# Kinetic and Hartree stress of a slab with two plane waves

**The statement.** Hartree atomic units are used with Gaussian electrostatics, so lengths are in bohr and energies in hartree. A periodic cell of volume $\Omega$ holds $N$ electrons in orbitals

$$\psi_{j\mathbf k}(\mathbf r)=\Omega^{-1/2}\sum_{\mathbf G}c_{j\mathbf k}(\mathbf G)\,e^{i\mathbf q\cdot\mathbf r},\qquad \mathbf q=\mathbf k+\mathbf G,\qquad \sum_{\mathbf G}|c_{j\mathbf k}(\mathbf G)|^2=1 .$$

The Brillouin-zone weights $w_{\mathbf k}$ sum to 1, and the occupations $f_{j\mathbf k}$ lie between zero and two, spin included. With $n(\mathbf G)=\Omega^{-1}\int n(\mathbf r)e^{-i\mathbf G\cdot\mathbf r}d^3r$, the kinetic and Hartree energies per cell are

$$T=\frac{1}{2}\sum_{j\mathbf k\mathbf G}wf|c|^2q^2,\qquad E_H=2\pi\Omega\sum_{\mathbf G\ne0}\frac{|n(\mathbf G)|^2}{G^2}.\tag{1}$$

A homogeneous symmetric strain maps $\mathbf r$ to $(1+\epsilon)\mathbf r$. The stress is defined by the first-order change $\delta E=\Omega\sum_{ab}\sigma_{ab}\epsilon_{ab}$, so a positive diagonal component is a tension: stretching costs energy. At fixed coefficients, weights and occupations,

$$\sigma^{\rm kin}_{ab}=-\frac1\Omega\sum_{j\mathbf k\mathbf G}wf|c|^2\,q_aq_b ,\tag{2}$$

$$\sigma^{H}_{ab}=2\pi\sum_{\mathbf G\ne0}\frac{|n(\mathbf G)|^2}{G^2}\left(\frac{2G_aG_b}{G^2}-\delta_{ab}\right),\tag{3}$$

$$\operatorname{tr}\sigma^{\rm kin}=-\frac{2}{\Omega}\,T,\qquad \operatorname{tr}\sigma^{H}=-\frac{E_H}{\Omega}.\tag{4}$$

**At "fixed coefficients".** Each plane wave is labelled by its components along the reciprocal lattice vectors, and the set of labels is kept under strain. Then $\mathbf q$ becomes $(1+\epsilon)^{-1}\mathbf q$, which is $(1-\epsilon)\mathbf q$ to first order, and the phase $\mathbf q\cdot\mathbf r$ of a point carried along with the cell does not change. The prefactor $\Omega^{-1/2}$ follows the volume, so the strained orbitals remain orthonormal. In $T$ the one thing that varies is

$$\delta(q^2)=-2\sum_{ab}q_a\epsilon_{ab}q_b ,$$

and this gives (2). Setting $a=b$ and summing gives the first trace in (4).

**At the term $-\delta_{ab}$.** The product

$$\Omega\,n(\mathbf G)=\sum_{j\mathbf k}wf\sum_{\mathbf G'}c(\mathbf G'+\mathbf G)\,c^*(\mathbf G')$$

contains no length and is therefore unchanged by the strain. Write the Hartree energy as $(2\pi/\Omega)\sum|\Omega n(\mathbf G)|^2/G^2$. Since $\delta\Omega=\Omega\operatorname{tr}\epsilon$, the factor $1/\Omega$ supplies $-\delta_{ab}$, and the factor $1/G^2$ supplies $2G_aG_b/G^2$. This is (3). The bracket has trace $2-3=-1$, which gives the second trace in (4). Holding $n(\mathbf G)$ itself fixed would reverse the sign of the $\delta_{ab}$ term, and would describe a cell whose electron number grows with its volume.

**What lateral uniformity settles in advance.** Let the density depend on $z$ alone. Every $\mathbf G$ in (3) then points along $z$, and the bracket is $-1$ for $xx$ and $yy$ and $+1$ for $zz$. Let the distribution $wf|c|^2$ over $\mathbf q$ also be invariant under rotations about $z$, and split $T=T_\parallel+T_z$ into its in-plane and normal parts. The off-diagonal elements of (2) cancel, and

$$\sigma^{\rm kin}=-\frac1\Omega\operatorname{diag}(T_\parallel,\,T_\parallel,\,2T_z),\qquad \sigma^H=\frac{E_H}{\Omega}\operatorname{diag}(-1,-1,+1).\tag{5}$$

The Hartree term is a pressure in the plane and a tension of the same size along the normal, whatever the density profile.

**The smallest model that has both terms.** Orbitals made of one plane wave each give a uniform density and $E_H=0$. Two plane waves per orbital are thus the fewest that give a Hartree stress.

As a model of an aluminium film with its ions smeared out, take a cell of area $A$ and height $L$, with $\Omega=AL$, and a positive background

$$n_{\rm bg}(z)=\bar n\,(1+\cos gz),\qquad g=\frac{2\pi}{L},\qquad \bar n=\frac N\Omega .$$

This is a stack of slabs centred at $z=0,\pm L,\dots$, which meet where the background vanishes. The premises are the following:

- The energy is kinetic plus electrostatic, without exchange or correlation, at zero temperature.
- The background deforms with the cell and keeps its total charge.
- The in-plane wave vector $\mathbf K$ is continuous (large $A$).
- The normal direction is sampled at the single point $k_z=g/2$, and the basis at each $\mathbf K$ consists of the two waves with $q_z=\pm g/2$.

Reflection in $z=0$ exchanges the two waves. In a potential even in $z$ the eigenstates are therefore their even and odd combinations,

$$\psi_+=\sqrt{\frac2\Omega}\,e^{i\mathbf K\cdot\mathbf r}\cos\frac{gz}{2},\qquad \psi_-=\sqrt{\frac2\Omega}\,e^{i\mathbf K\cdot\mathbf r}\sin\frac{gz}{2},\tag{6}$$

each with $|c|^2=1/2$ on both waves. Put $N(1\pm p)/2$ electrons into the two subbands, with $0\le p\le1$. The sum over states becomes $A\int d\mathbf K/(2\pi)^2$ for each spin, so a Fermi disc of radius $K_\pm$ holds $AK_\pm^2/2\pi$ electrons. The radii and the density are

$$K_\pm^2=\pi\bar nL\,(1\pm p),\qquad n(z)=\bar n\,(1+p\cos gz).\tag{7}$$

**Its energies, in closed form.** A disc carries the in-plane kinetic energy $AK_\pm^4/8\pi$, and each electron has the normal kinetic energy $g^2/8$. Hence

$$T_\parallel=\frac{\pi N^2}{4A}\,(1+p^2),\qquad T_z=\frac{\pi^2N}{2L^2}.\tag{8}$$

The Hartree energy can be found in real space, independently of (1). Omitting $\mathbf G=0$ means that the source is the charge density $-(n-\bar n)$ and that the field has zero mean. Gauss's law gives $\mathcal E_z=-(4\pi\bar np/g)\sin gz$, and so

$$E_H=A\int_0^L\frac{\mathcal E_z^2}{8\pi}\,dz=\frac{N^2L\,p^2}{4\pi A}.\tag{9}$$

**The stress by stretching the cell.** Multiply the three edges by finite factors $\lambda_a=1+\epsilon_{aa}$. Each $q_a$ is divided by $\lambda_a$, the area becomes $A\lambda_x\lambda_y$ and the height $L\lambda_z$, while $p$ stays fixed with the occupations. Then

$$T(\lambda)=\frac{T_\parallel}{2}\left(\frac1{\lambda_x^2}+\frac1{\lambda_y^2}\right)+\frac{T_z}{\lambda_z^2},\qquad E_H(\lambda)=E_H\,\frac{\lambda_z}{\lambda_x\lambda_y}.\tag{10}$$

Differentiating at $\lambda_a=1$ and dividing by $\Omega$ gives

$$\sigma^{\rm kin}_{xx}=-\frac\pi4\bar n^2L\,(1+p^2),\qquad \sigma^{\rm kin}_{zz}=-\frac{\pi^2\bar n}{L^2},\qquad \sigma^H_{zz}=-\sigma^H_{xx}=\frac{\bar n^2L^2p^2}{4\pi}.\tag{11}$$

For equal factors $\lambda$, equation (10) reduces to $T/\lambda^2$ and $E_H/\lambda$. The exponents $-2$ and $-1$ are the coefficients in the traces (4).

**The same stress from the general sums.** In (2) every occupied wave has $q_z^2=g^2/4$, so $\sigma^{\rm kin}_{zz}=-\bar ng^2/4$. The integral of $K_x^2$ over the two discs gives $\sigma^{\rm kin}_{xx}=-(K_+^4+K_-^4)/8\pi L$. The sum (3) has two terms, $\mathbf G=\pm g\hat{\mathbf z}$, each with $n(\mathbf G)=\bar np/2$, so

$$\sigma^H_{zz}=-\sigma^H_{xx}=4\pi\,\frac{(\bar np/2)^2}{g^2}.$$

Inserting $g=2\pi/L$ and the radii (7) turns these three expressions into (11), for every $p$.

**At the positive sign of $\sigma^H_{zz}$.** A normal stretch keeps the charge per area between any two planes that move with the cell. The field on those planes is unchanged while the volume it fills grows, so $E_H\propto\lambda_z$. A lateral stretch divides the field by $\lambda_x\lambda_y$ and the energy density by the square of that factor, while the volume gains one power of it. Thus $E_H\propto1/\lambda_x\lambda_y$.

For a general density the field has the components $\boldsymbol{\mathcal E}(\mathbf G)=4\pi i\,\mathbf G\,n(\mathbf G)/G^2$, and Parseval's theorem turns (3) into

$$\sigma^H_{ab}=\frac1{4\pi}\left\langle\mathcal E_a\mathcal E_b-\tfrac{1}{2}\delta_{ab}\,\mathcal E^2\right\rangle ,$$

where the brackets denote the cell average. The Hartree stress is the averaged Maxwell stress: tension along the field and pressure across it.

**At the missing $\mathbf G=0$ term, and the background.** The net charge $n_{\rm bg}-n=\bar n(1-p)\cos gz$ has zero mean at every strain, so the full electrostatic energy has no $\mathbf G=0$ term. Replacing $p$ by $1-p$ in (9) gives that energy:

$$U=\frac{N^2L\,(1-p)^2}{4\pi A},\qquad \sigma^U=u\operatorname{diag}(-1,-1,+1),\qquad u=\frac U\Omega .\tag{12}$$

The stress has the form (5) because $\Omega n_{\rm bg}(\mathbf G)$ is unchanged by strain, like $\Omega n(\mathbf G)$. In $(1-p)^2=p^2-2p+1$, the three terms are the Hartree, electron–background and background–background energies.

**What fixes $p$.** The energy $E=T_\parallel+T_z+U$ is a quadratic in $p$ with positive curvature. Its minimum satisfies $\pi^2p=L(1-p)$, that is

$$p_0=\frac{L}{L+\pi^2},\tag{13}$$

which lies between 0 and 1 and does not depend on $A$ or $N$.

The eigenvalue problem gives the same condition. An electron has the potential energy $-[4\pi\bar n(1-p)/g^2]\cos gz$, whose matrix element between the two waves is $V=-2\pi\bar n(1-p)/g^2$. The states (6) have energies $K^2/2+g^2/8\pm V$. A common Fermi level requires $(K_+^2-K_-^2)/2=2|V|$, and by (7) this is again $\pi^2p=L(1-p)$. The state with $p=p_0$ is therefore self-consistent.

**Why the state need not be relaxed after a stretch.** A stretch along the axes preserves the reflection in $z=0$, which fixes the coefficients in (6). What can relax in this model under such a stretch is therefore the filling: the shape of the Fermi discs and the value of $p$. At fixed labels a stretch turns each disc into an ellipse. Refilling it as a circle of equal area changes the in-plane term of (10) to $T_\parallel/\lambda_x\lambda_y$. The energy falls by $(T_\parallel/2)(1/\lambda_x-1/\lambda_y)^2$, which is of second order in the strain. The change of $p$ has no first-order effect either, because $\partial E/\partial p=0$ at $p_0$.

Both statements can be checked on the relaxed energy. Inserting (13) into (8) and (12) gives

$$E_0(A,L)=\frac{\pi N^2}{4A}\,(1+p_0)+\frac{\pi^2N}{2L^2},\qquad u=\frac\pi4\bar n^2L\,p_0(1-p_0).\tag{14}$$

Differentiate at fixed $N$, using $L\,dp_0/dL=p_0(1-p_0)$:

$$\sigma_{xx}=\frac A\Omega\frac{\partial E_0}{\partial A}=-\frac\pi4\bar n^2L\,(1+p_0),\qquad \sigma_{zz}=\frac L\Omega\frac{\partial E_0}{\partial L}=-\frac{\pi^2\bar n}{L^2}+u .\tag{15}$$

Since $1+p_0=(1+p_0^2)+p_0(1-p_0)$, these are $\sigma^{\rm kin}_{xx}-u$ and $\sigma^{\rm kin}_{zz}+u$. The fixed-coefficient stresses add up to the derivative of the relaxed energy.

**The agreement belongs to the sum and to the first derivative.** If $T$ and $U$ are differentiated separately with $p$ following $p_0(L)$, the results are

$$\frac L\Omega\frac{dT}{dL}=\sigma^{\rm kin}_{zz}+2p_0u,\qquad \frac L\Omega\frac{dU}{dL}=u-2p_0u .\tag{16}$$

The extra terms cancel in the sum, but neither derivative equals its fixed-coefficient stress. The cancellation does not extend to the curvature: $L^2\partial^2E/\partial L^2$ is $6T_z$ at fixed $p$, whereas (14) gives $6T_z-2p_0U$.

**Numbers.** Take an assumed period $L$ of 8 bohr (0.423 nm) and an assumed mean density $\bar n$ of 0.03 bohr$^{-3}$. The values that follow belong to this model and are not properties of aluminium. The modulation is $p_0$ = 0.448, the radii $K_+$ and $K_-$ are 1.04 and 0.645 bohr$^{-1}$, and the subband splitting $2|V|$ is 9.19 eV. Equations (2), (3) and (12) give the following stresses in GPa.

| Term | In-plane, $\sigma_{xx}=\sigma_{yy}$ | Normal, $\sigma_{zz}$ | Trace |
|---|---|---|---|
| Kinetic | -199.7 | -136.1 | -535.5 |
| Hartree | -27.0 | 27.0 | -27.0 |
| Background terms, $U-E_H$ | -14.1 | 14.1 | -14.1 |
| Total | -240.9 | -95.0 | -576.7 |

From (8) and (9), $T/\Omega$ is 267.8 GPa and $E_H/\Omega$ is 27.0 GPa. Multiplied by $-2$ and $-1$, they give the first two traces. The totals agree with (15). Both are negative, so this cell lowers its energy by expanding in either direction. The separate relaxed derivatives (16) are -99.3 GPa and 4.3 GPa. Each is shifted from its fixed-coefficient value by 36.8 GPa, in opposite directions, and their sum is the total normal stress.

**In-plane versus normal stress.** By (14) and (15),

$$\sigma_{xx}-\sigma_{zz}=\frac{\pi^2\bar n}{L^2}-\frac\pi4\bar n^2L\,(1+2p_0-p_0^2).\tag{17}$$

For the assumed parameters this is -145.9 GPa, of which -63.6 GPa is kinetic and -82.3 GPa electrostatic. The kinetic term is the larger in magnitude in each component, yet the electrostatic term is the larger in the difference. The two kinetic components have the same sign and partly cancel, while the electrostatic ones have opposite signs and add to $-2u$.

The first term of (17) is linear in the density and the second is quadratic, so at fixed $L$ the stress is isotropic at one nonzero density,

$$\bar n_*=\frac{4\pi}{L^3\,(1+2p_0-p_0^2)},$$

which is 0.0145 bohr$^{-3}$ for the assumed period. Below $\bar n_*$ the model slab pushes harder along its normal, and above $\bar n_*$ it pushes harder in its plane.

Which term decides the direction in which the slab pushes harder? The plot shows the difference (17) and its kinetic and electrostatic parts against $\bar n$, at the fixed period of 8 bohr and hence at fixed $p_0$ = 0.448. The kinetic part alone would favour the normal up to a density of 0.0204 bohr$^{-3}$, but the electrostatic part $-2u$ is negative at every nonzero density and moves the change of sign down to $\bar n_*$ = 0.0145 bohr$^{-3}$.

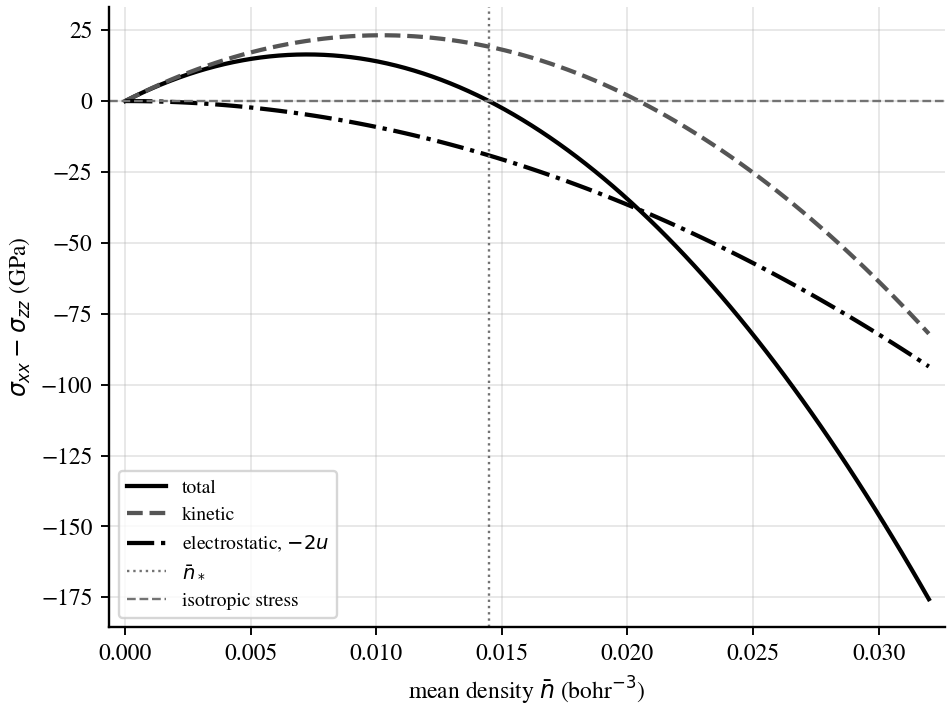

